The incidence angle θ on a coned spinning disc obeys cos θ = cos a cos b + sin a sin b cos φ. Here a is the angle between spin axis and beam, b is the angle between wafer normal and axis, and φ is the disc rotation. The formula gives the whole wafer one normal, so it assumes a flat wafer. I drop that assumption, let the wafer follow a domed pedestal, and work out the change in angle for an H⁺ layer-splitting implant on a low-cone disc.

Where flatness enters

I take fixed axes X, Y, Z, with the unit vector ẑ along the spin axis on the source side. The beam is a thin parallel pencil in the plane Y = 0 and meets the disc at X > 0. The scan shifts the disc within that plane without turning the axis. The unit vector from the wafer toward the source is s = (−sin a, 0, cos a). Both a and b lie strictly between 0 and π/2.

The wafer centre sits at distance R from the axis and at azimuth φ. The radial and tangential unit vectors there are eᵣ = (cos φ, sin φ, 0) and eₜ = (−sin φ, cos φ, 0). The normal at the centre leans toward the axis, n = cos b ẑ − sin b eᵣ, and eₓ = cos b eᵣ + sin b ẑ completes an orthonormal wafer frame. Projecting s on this frame gives

sₙ = cos a cos b + sin a sin b cos φ,   (1)

sₓ = cos a sin b − sin a cos b cos φ,   (2)

sₜ = sin a sin φ.   (3)

A surface point has coordinates x along eₓ, y along eₜ and height w along n. I write r² = x² + y² and take a wafer radius r₀ < R/2. The point lies at R eᵣ + x eₓ + y eₜ + w n, whose Y component is (ρ − w sin b) sin φ + y cos φ, with ρ = R + x cos b. The beam strikes it when this component vanishes:

tan φ = −y/(ρ − w sin b).   (4)

Flatness now enters twice. First, putting w = 0 in (4) fixes the rotation φ₀ at which the point is struck:

sin φ₀ = −y/d,   cos φ₀ = ρ/d,   d = √(ρ² + y²).

Second, taking n as the normal at that point turns (1) into cos θ₀, where θ₀ is the flat-wafer incidence angle. By (3) the tangential direction cosine has magnitude sin a |sin φ₀|, and by (1) θ₀ grows with |φ₀|. The angle therefore varies across even a flat wafer.

The first correction

I let the surface be a spherical cap of curvature κ, positive when it bulges toward the source, with |κ|r₀ < 1:

w = −κr²/(1 + √(1 − κ²r²)).

Its slopes are ∂w/∂x = −κx/√(1 − κ²r²) and likewise for y, so the local unit normal is

N = κx eₓ + κy eₜ + √(1 − κ²r²) n.

The local incidence angle Θ follows from s·N:

cos Θ = √(1 − κ²r²) sₙ + κ(x sₓ + y sₜ),   (5)

with φ taken from (4).

I expand in κ at a fixed wafer point. The square root contributes nothing at first order, and the second term of (5) is the tilt of the normal. The height w ≈ −κr²/2 also moves the moment of impact, and (4) gives

δφ = κr²y sin b/(2d²).

By (1) and (3) this changes sₙ by −sₜ sin b δφ = −κy sₜ η, where η = r² sin²b/(2d²). Adding the two effects,

cos Θ = cos θ₀ + κ[x sₓ + (1 − η) y sₜ] + O(κ²),

with sₓ and sₜ evaluated at φ₀. For |κ|r ≪ sin θ₀ I can convert this into a change of angle:

δθ = −κ[x sₓ + (1 − η) y sₜ]/sin θ₀.   (6)

This is the first correction. Since sₓ² + sₜ² = sin²θ₀, and r₀ < R/2 keeps η below 1/2, the Cauchy–Schwarz inequality gives |δθ| ≤ |κ|r. The bound contains neither a nor b, so lowering the cone angle does not lower it.

Two cases that reach θ₀ = 0

Equation (6) excludes normal incidence, so there I return to (5). On the radial diameter y = 0, equation (4) gives φ = 0, hence sₙ = cos(a − b) and sₓ = −sin(a − b). The addition theorem for the cosine then yields, without expansion,

Θ = |a − b + arcsin(κx)|.   (7)

The flat wafer has a constant angle along this diameter, so all the variation in (7) comes from curvature.

For the aligned setting a = b, I work to first order in x/R, y/R and κr. Then sₓ ≈ 0 and sₜ ≈ −y sin b/R. The angle is the length of s − N, which gives

Θ² ≈ κ²x² + (κ + sin b/R)² y².   (8)

Along the tangential diameter the dome multiplies the flat-wafer angle by 1 + g, where

g = κR/sin b.

A dome adds to the cone effect, a shallow dish subtracts from it, and the relative correction grows as the cone is lowered. To the order of (8), the largest angle on the rim is r₀ times the larger of |κ| and |κ + sin b/R|. It is smallest for a dish with κ = −sin b/(2R), which halves the flat-wafer value.

How far can curvature lower the largest angle on the rim? I plot Θ at the tangential and radial rim against κ for the model disc assumed below, with a = b = 1.5°, R = 600 mm and r₀ = 150 mm. A shallow dish lowers the tangential angle but raises the radial one, so the larger of the two is smallest where they cross, near κ = −sin b/(2R) = −0.022 m⁻¹, at about half the flat-wafer value of 6.4 mrad.

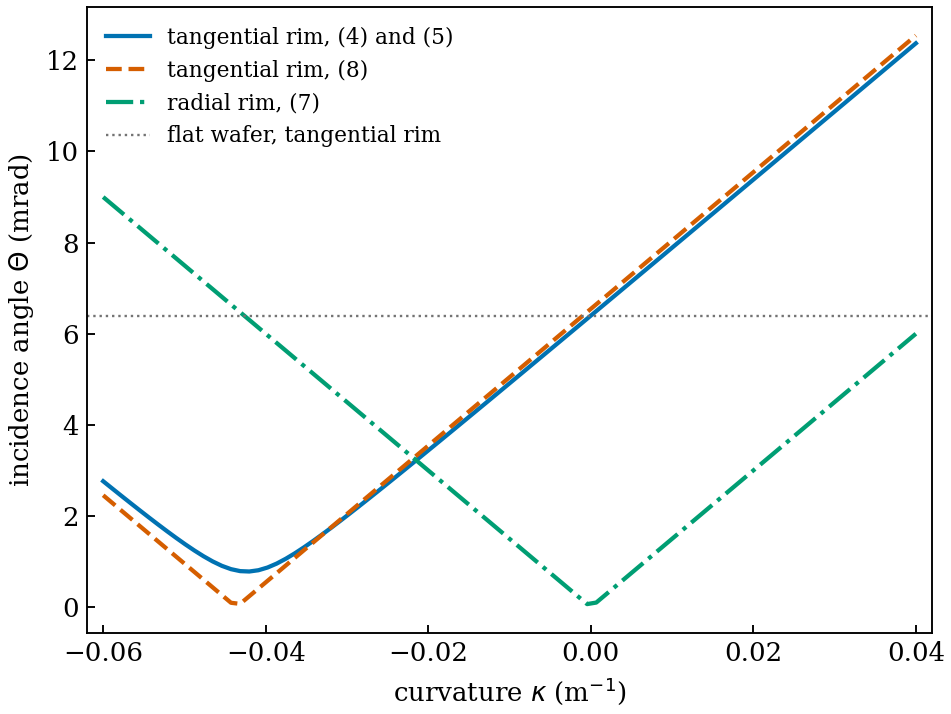

Size for the H⁺ implant

I use a model disc, and all of its parameters are assumed: R = 600 mm, r₀ = 150 mm, cone angle b = 1.5° and κ = 0.01 m⁻¹. The wafer keeps this curvature throughout the implant. Its centre then stands 0.113 mm above its rim, and κr₀ = 1.50 mrad. I compare the aligned setting with a tilted one, for which I assume a − b = 7°.

At the tangential rim (x, y) = (0, r₀) I find |φ₀| = 14.0° and η = 2.02 × 10⁻⁵. The shifted moment of impact is this fraction of the tilt term in (6), so the tilt of the normal dominates the correction.

In the following list all angles are in mrad. The value δθ comes from (6), and Θ − θ₀ comes from the unexpanded equations (4) and (5).

Aligned, (0, r₀):  θ₀ = 6.397,  δθ = 1.489,  Θ − θ₀ = 1.491

Tilted, (0, r₀):  θ₀ = 123.117,  δθ = 0.438,  Θ − θ₀ = 0.446

Tilted, (r₀, 0):  θ₀ = 122.173,  δθ = 1.500,  Θ − θ₀ = 1.500

The first-order term misses the full change by 0.14% in the first row and by 1.9% in the second.

In the aligned setting the correction raises the angle at the tangential rim by 23.3%, compared with the lowest-order estimate g = 22.9%. The ends of the radial diameter, which a flat wafer would present at normal incidence, are struck at 1.50 mrad. Dome and cone contribute equally, g = 1, at a cone angle of 0.344°.

In the tilted setting I compare spreads. Maximising |y|/ρ around the rim gives the largest rotation φₘ at which a flat wafer is struck:

tan φₘ = r₀/√(R² − r₀² cos²b).

Between φ₀ = 0 and φₘ, equation (1) gives a spread of 1.00 mrad over the whole flat wafer. By (7) the domed wafer spans 2 arcsin(κr₀) = 3.00 mrad along its radial diameter alone, which is 2.99 times as much. In this setting the correction exceeds the variation that the flat-wafer formula describes.

Effect on the hydrogen depth

I model the target as structureless, with no ions lost through the surface and with stopping points distributed symmetrically about the incident direction. The mean stopping point then lies a distance Rₚ along the beam, at a depth Rₚ cos Θ below the local tangent plane. I assume Rₚ = 500 nm for the H⁺ ions.

In the aligned setting the hydrogen layer at the tangential rim is shallower than at the centre by Rₚ(1 − cos Θ). This is 0.0102 nm for the flat wafer and 0.0156 nm for the domed one. In the tilted setting, (7) makes the layer deeper at the inner end of the radial diameter than at the outer end by

Δz = 2Rₚκr₀ sin(a − b).

For the model wafer Δz = 0.183 nm, or 0.0366% of Rₚ, where the flat-wafer formula gives zero.